# How many exchange oscillations survive detuning noise, beyond the straight-line approximation

Dear colleague,

Your Ge hole double dot has an exchange splitting that grows exponentially with detuning, $J(\varepsilon)=J_0e^{\varepsilon/\varepsilon_0}$, with $\varepsilon_0=$ 80 µeV, and a detuning noise of rms $s=$ 1 µeV. The count of oscillations before the signal falls to $1/e$ is

$$N_0=\frac{\varepsilon_0}{\sqrt2\,\pi s},$$

which gives 18.01 for your device. The derivation replaces the exponential by its tangent over the width of the noise. Below I drop that replacement and work out what changes.

## Premises and the signal

The device is prepared in an equal superposition of two states whose energies differ by $J$, and no other term contributes to the splitting. The detuning is $\varepsilon+\delta$, where $\delta$ is constant during one run and varies from run to run as a Gaussian of mean zero and rms $s$. I write $J$ without an argument for $J(\varepsilon)$, the splitting at the nominal detuning. The probability of finding the initial state after a time $t$, averaged over runs, is

$$P(t)=\tfrac12\left[1+\mathrm{Re}\,W(t)\right],\qquad W(t)=\left\langle e^{iJ(\varepsilon+\delta)t/\hbar}\right\rangle .$$

Write $W=Ae^{i\Phi}$, with an envelope $A$ and a phase $\Phi$ that starts from zero. The decay time $t_*$ is the first time at which $A=1/e$. The number of oscillations is the phase which the averaged signal has then gathered, in turns:

$$N=\frac{\Phi(t_*)}{2\pi}.$$

This definition needs care later, because the averaged signal does not keep the rhythm of $J/h$ once the exponential is curved.

## Where the straight line enters

Two dimensionless quantities carry the whole problem:

$$\eta=\frac{s}{\varepsilon_0},\qquad u=\frac{\eta Jt}{\hbar}.$$

The first compares the noise with the detuning scale of the exchange. The second is the rms phase spread that the tangent predicts at time $t$. With $\delta=sx$, where $x$ is a Gaussian variable of unit variance, the exponential law gives $J(\varepsilon+\delta)=Je^{\eta x}$, and therefore

$$W=e^{iu/\eta}\,G(u,\eta),\qquad G=\left\langle\exp\left[iu\,\frac{e^{\eta x}-1}{\eta}\right]\right\rangle .$$

The assumption enters at this point. For $\eta\ll1$ one sets $(e^{\eta x}-1)/\eta\approx x$. The Gaussian average is then $G=e^{-u^2/2}$, which is real. The envelope reaches $1/e$ at $u=\sqrt2$, and the phase there is $u/\eta=\sqrt2/\eta$. Division by $2\pi$ gives $N_0=1/(\sqrt2\,\pi\eta)$, the formula at the top.

One part of the result does not need the tangent. The function $G$ depends on $u$ and $\eta$ alone, so the condition $|G|=1/e$ fixes $u$ as a function of $\eta$. The phase at that point is again a function of $\eta$ alone. Hence $N$ is independent of $J$ for any $\eta$, as long as the exponential law and the static noise are kept. Dropping the tangent can change the number, but it cannot make the number depend on the working point.

## Why the first power of the curvature leaves the decay alone

The next term in the exponent is $u\eta x^2/2$, so a correction of relative size $\eta$ might be expected. A symmetry rules it out for the envelope. Reverse the sign of $\eta$ and rename $x\to-x$, which leaves the Gaussian unchanged. The quantity $(e^{\eta x}-1)/\eta$ then changes sign, so that

$$G(u,-\eta)=G(u,\eta)^* .$$

The modulus of $G$ is therefore even in $\eta$, and its phase is odd. The curvature shifts the phase in order $\eta$ and changes the decay in order $\eta^2$. A consistent correction to the decay needs every term of order $\eta^2$, and that includes the cubic term of the exponential.

## The first correction

Expand at fixed $u$:

$$\frac{e^{\eta x}-1}{\eta}=x+\frac{\eta x^2}{2}+\frac{\eta^2x^3}{6}+O(\eta^3).$$

Keep $e^{iux}$ whole and expand the remaining exponential to second order in $\eta$:

$$G=\left\langle e^{iux}\left[1+\frac{iu\eta x^2}{2}+\frac{iu\eta^2x^3}{6}-\frac{u^2\eta^2x^4}{8}\right]\right\rangle+O(\eta^3).$$

The averages follow from derivatives of the Gaussian, since $\langle x^ne^{iux}\rangle=(-i\,d/du)^n e^{-u^2/2}$:

$$\begin{aligned}
\langle x^2e^{iux}\rangle&=(1-u^2)\,e^{-u^2/2},\\
\langle x^3e^{iux}\rangle&=i(3u-u^3)\,e^{-u^2/2},\\
\langle x^4e^{iux}\rangle&=(3-6u^2+u^4)\,e^{-u^2/2}.
\end{aligned}$$

Inserting them gives $G=e^{-u^2/2}\left[1+i\eta b+\eta^2a\right]+O(\eta^3)$ with

$$b=\frac{u(1-u^2)}{2},\qquad a=-\frac{7u^2}{8}+\frac{11u^4}{12}-\frac{u^6}{8}.$$

The logarithm of the modulus of the bracket is $\eta^2(a+b^2/2)$ to this order. The sixth powers cancel, and what remains is

$$\ln A=-\frac{u^2}{2}+\eta^2\left(\frac{2u^4}{3}-\frac{3u^2}{4}\right)+O(\eta^4).$$

The two terms in the bracket compete. The negative one speeds up the decay at short times, and the positive one slows it down later. They balance at $u^2=9/8$, which comes before the $1/e$ point at $u^2\approx2$. At $u=\sqrt2$ the bracket equals $7/6$, so the envelope there still lies above $1/e$. The slope of $\ln A$ with respect to $\ln u$ is $-u^2=-2$ in leading order, so the crossing moves out by half of $7\eta^2/6$:

$$u_*=\sqrt2\left(1+\frac{7\eta^2}{12}\right)+O(\eta^4).$$

The decay time is longer than the tangent predicts by the fraction $7\eta^2/12$.

The count also needs the phase. In leading order the phase of $G$ is $\eta b$, and at $u=\sqrt2$ this is $-\eta/\sqrt2$. The averaged signal lags behind an oscillation at the nominal frequency $J/h$. Adding the two parts,

$$\Phi(t_*)=\frac{u_*}{\eta}-\frac{\eta}{\sqrt2}
=\frac{\sqrt2}{\eta}\left(1+\frac{7\eta^2}{12}-\frac{\eta^2}{2}\right),$$

where terms of relative order $\eta^4$ are left out. The two corrections nearly cancel:

$$\boxed{N=\frac{\varepsilon_0}{\sqrt2\,\pi s}\left[1+\frac{1}{12}\left(\frac{s}{\varepsilon_0}\right)^2+O\!\left(\frac{s^4}{\varepsilon_0^4}\right)\right]}$$

## What goes wrong with a parabola

It is tempting to stop the expansion of $J$ at the quadratic term, because the Gaussian average can then be done in closed form. The phase in order $\eta$ comes out right. The decay does not, because the cubic term contributes $\eta^2(u^4/6-u^2/2)$ to $\ln A$. Without it the bracket in $\ln A$ becomes $u^4/2-u^2/4$, which is $3/2$ at $u=\sqrt2$. The decay time would then grow by $3\eta^2/4$, and the count by $3\eta^2/4-\eta^2/2=\eta^2/4$. That is three times the true correction to the count.

The envelope of the full exponential first dips below the tangent's $e^{-u^2/2}$ and later rises above it. The plot shows this relative change against $u$ for an assumed ratio $\eta=$ 0.1, together with the first correction and the parabola. The first correction stays close to the full result, while the parabola turns upward too early and lies too high at the tangent's $1/e$ point, $u=\sqrt2$.

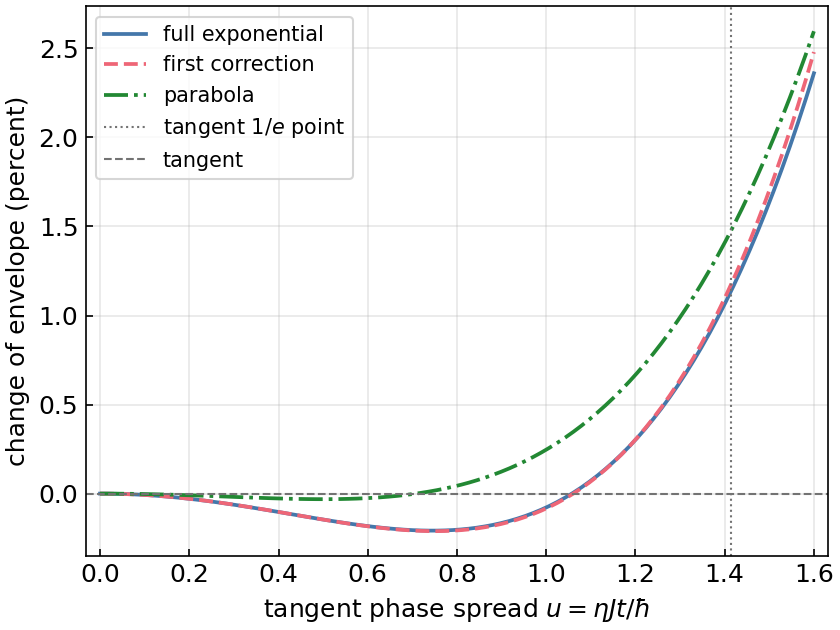

## Your device

For your numbers $\eta=$ 0.0125. The correction to the count is a fraction 1.30 × 10⁻⁵ of $N_0$, or 2.34 × 10⁻⁴ of one oscillation. The decay time is stretched by a fraction 9.11 × 10⁻⁵, and the signal at the $1/e$ point lags the nominal oscillation by 0.506 degrees.

To see these as times, take an assumed nominal period $h/J$ of 10 ns. The tangent then gives a decay time of 180 ns. The curvature adds 16.4 ps to it, while the phase lag takes back 14.1 ps worth of oscillation. The difference, 2.34 ps, is the net gain in the count expressed as a time. Another choice of $J$ rescales all these times together and leaves the count as it is.

I checked the expansion against the full exponential by integrating over the Gaussian numerically. At the corrected $u_*$ the envelope equals $1/e$ to within one part in a million, and the phase reproduces the correction $\eta^2/12$.

For comparison, assume a noisier device with the same $\varepsilon_0$ and an rms of 8 µeV. The ratio $\eta$ is then 0.1, and the tangent gives 2.25 oscillations. The first correction stretches the decay time by 0.58 percent and raises the count by 0.083 percent. Both fractions grow as the square of the noise, while the count itself falls as its inverse.

## Which clock you count with

The coefficient $1/12$ belongs to the oscillations of the averaged signal. If you measure $t_*$ and multiply it by a frequency, the coefficient depends on which frequency you take. The nominal one is $J/h$. The mean one is larger, because the exponential gives $\langle J(\varepsilon+\delta)\rangle=Je^{\eta^2/2}$, which adds $\eta^2/2$ to the relative correction.

| Count up to the $1/e$ time | Relative correction to $N_0$ |
|---|---|
| phase of the averaged signal, $\Phi(t_*)/2\pi$ | $\eta^2/12$ |
| nominal frequency, $Jt_*/h$ | $7\eta^2/12$ |
| mean frequency, $\langle J\rangle t_*/h$ | $13\eta^2/12$ |

All three agree when the tangent is used, so the choice does not show up in the simple formula. In your device even the largest of the three corrections changes the count by 0.00305 of an oscillation.

The same table tells you how to read the noise from a measured count. If you insert the signal's own count $N$ into $s=\varepsilon_0/(\sqrt2\,\pi N)$, the inferred rms is too small by the fraction $\eta^2/12$. With the nominal frequency as the clock it is too small by $7\eta^2/12$. Under the premises above, the tangent therefore costs you a fraction 1.30 × 10⁻⁵ in the inferred noise when you count the oscillations of the averaged signal.